## How do I get the spread of deprotection rates from a few bake times?

I have a chemically amplified resist whose photoacid generator is bound to the polymer. I suspect that the acid reaches some protected sites more easily than others. These protected fractions $m$ after post-exposure bake at one temperature and dose are made up for this exercise and rounded as data are:

| bake time | $m$ |
|---|---|
| 20 s | 0.455 |
| 60 s | 0.177 |
| 120 s | 0.081 |

Each $m$ has an independent standard error of 0.004, rounding included. The acid density is $H$ = 0.050 ± 0.002 nm⁻³, constant during the bake. What are the mean rate constant and its spread, and how well do the data fix them?

## Answer

Use the first and last readings to find the two parameters, and keep the middle one as a check.

**Model.** Let a site with rate constant $\kappa$ stay protected with probability $e^{-\kappa Ht}$. Unequal access is contained in $\kappa$, which stays fixed at each site during the bake. Assume that $\kappa$ is gamma distributed with mean $k$ and squared relative width $v=\mathrm{Var}(\kappa)/k^2$:

$$p(\kappa)=\frac{\kappa^{1/v-1}e^{-\kappa/(vk)}}{\Gamma(1/v)\,(vk)^{1/v}} .$$

Averaging over sites with $\int_0^\infty \kappa^{s-1}e^{-a\kappa}d\kappa=\Gamma(s)/a^s$, where $s=1/v$ and $a=1/(vk)+Ht$, gives

$$m(t)=(1+vKt)^{-1/v},\qquad K=kH .$$

For $v\to0$ this becomes $e^{-Kt}$. For fixed $v>0$ and $vKt\to\infty$ it approaches the power law $(vKt)^{-1/v}$.

**Solving for the parameters.** Label the first and last readings 1 and 2, and put $L_i=-\ln m_i$. Since $e^{vL_i}-1=vKt_i$, dividing the two equations removes $K$:

$$\frac{e^{vL_2}-1}{e^{vL_1}-1}=\frac{t_2}{t_1}.$$

The logarithm of the left side has the $v$-derivative $h(L_2)-h(L_1)$, with $h(L)=L/(1-e^{-vL})$. This $h$ increases with $L$, because $1-(1+y)e^{-y}>0$ for $y>0$. The left side therefore rises steadily from $L_2/L_1$ to infinity, and there is one positive root if $L_2/L_1<t_2/t_1$. Here the two ratios are 3.19 and 6, so the root exists:

- $v$ = 0.626
- $K=(e^{vL_1}-1)/(vt_1)$ = 0.0509 s⁻¹
- $k=K/H$ = 1.02 nm³ s⁻¹

**Carrying the errors through.** Write $q=vK$ and differentiate $m^{-v}=1+qt$ at fixed $t$. With

$$w=\frac{(1+qt)L}{t},\qquad g=\frac{1+qt}{mt},$$

the result is

$$w\,\delta v-\delta q=v\,g\,\delta m .$$

The left side is linear in $w$, so the two readings fix it for every $w$. Define

$$E(w)=\frac{(w_2-w)\,g_1\delta m_1+(w-w_1)\,g_2\delta m_2}{w_2-w_1},$$

so that $w\,\delta v-\delta q=vE(w)$. The slope in $w$ gives $\delta v$. Setting $w=K$ gives $\delta K$, because $\delta q=K\delta v+v\delta K$:

$$\delta v=v\,\frac{g_2\delta m_2-g_1\delta m_1}{w_2-w_1},\qquad \delta K=-E(K).$$

The denominator is positive, since $w_i=q\,h(L_i)$. A late reading that is too high thus makes the inferred relative spread too large, and an early reading that is too high makes it too small.

For independent errors of standard deviation $\sigma$, the standard deviation of $E(w)$ is

$$s(w)=\frac{\sigma}{w_2-w_1}\sqrt{(w_2-w)^2g_1^2+(w-w_1)^2g_2^2}.$$

To first order in the errors, and with the error of $H$ independent of the others,

$$\sigma_v=\frac{v\sigma\sqrt{g_1^2+g_2^2}}{w_2-w_1},\quad \sigma_K=s(K),\quad \frac{\sigma_k}{k}=\sqrt{\frac{\sigma_K^2}{K^2}+\frac{\sigma_H^2}{H^2}} .$$

| parameter | value | standard error |
|---|---|---|
| $v$ | 0.626 | 0.036 |
| $K$ (s⁻¹) | 0.0509 | 0.0012 |
| $k$ (nm³ s⁻¹) | 1.02 | 0.05 |

The acid density doesn't enter $v$, so a calibration error in $H$ shifts $k$ and leaves the relative spread unchanged.

**Check with the middle reading.** The fitted curve predicts $m$ = 0.181 at 60 s. Its standard error is $s(w_3)/g_3$ = 0.004, with $w_3$ and $g_3$ taken on the curve. The measured 0.177 differs from it by 0.78 combined standard errors, so this reading is compatible with the model.

**What the spread does to completion.** The time to reach a protected fraction $m_c$ is

$$t_c=\frac{m_c^{-v}-1}{vK},\qquad \frac{\delta t_c}{t_c}=\frac{E(w_c)}{K},$$

where the second formula follows from differentiating $m_c^{-v}=1+qt_c$ at fixed $m_c$. For $m_c$ = 0.01, the model gives 529 ± 53 s. With the same $K$ and no spread, $t_c=-\ln m_c/K$ would be 90 s. The sites with small $\kappa$ stretch the completion by a factor of 5.9, provided that the gamma distribution and the constant acid density hold up to $t_c$.

The bake time $t_c$ needed to reach a protected fraction $m_c$ is plotted against $m_c$ for the fitted $v$ = 0.626 and for no spread, both with $K$ = 0.0509 s⁻¹. The two curves draw apart as $m_c$ falls. The readings end at $m$ = 0.081, so the long times at the left are an extrapolation of the model.

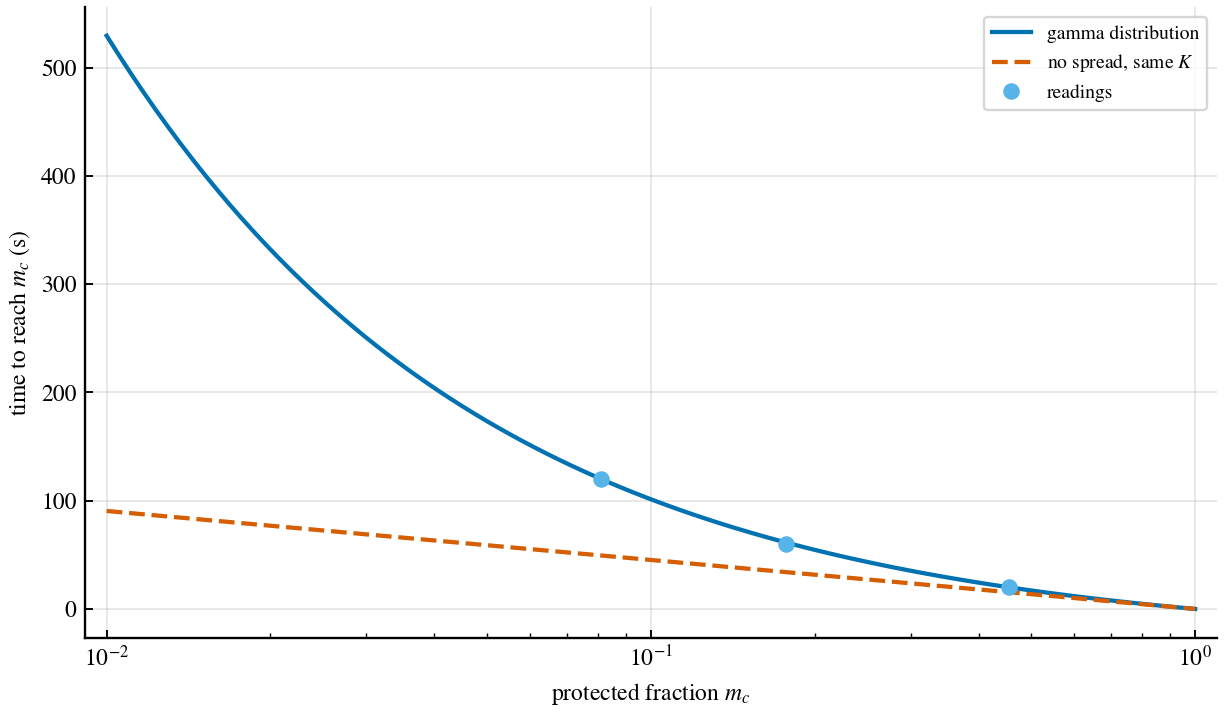

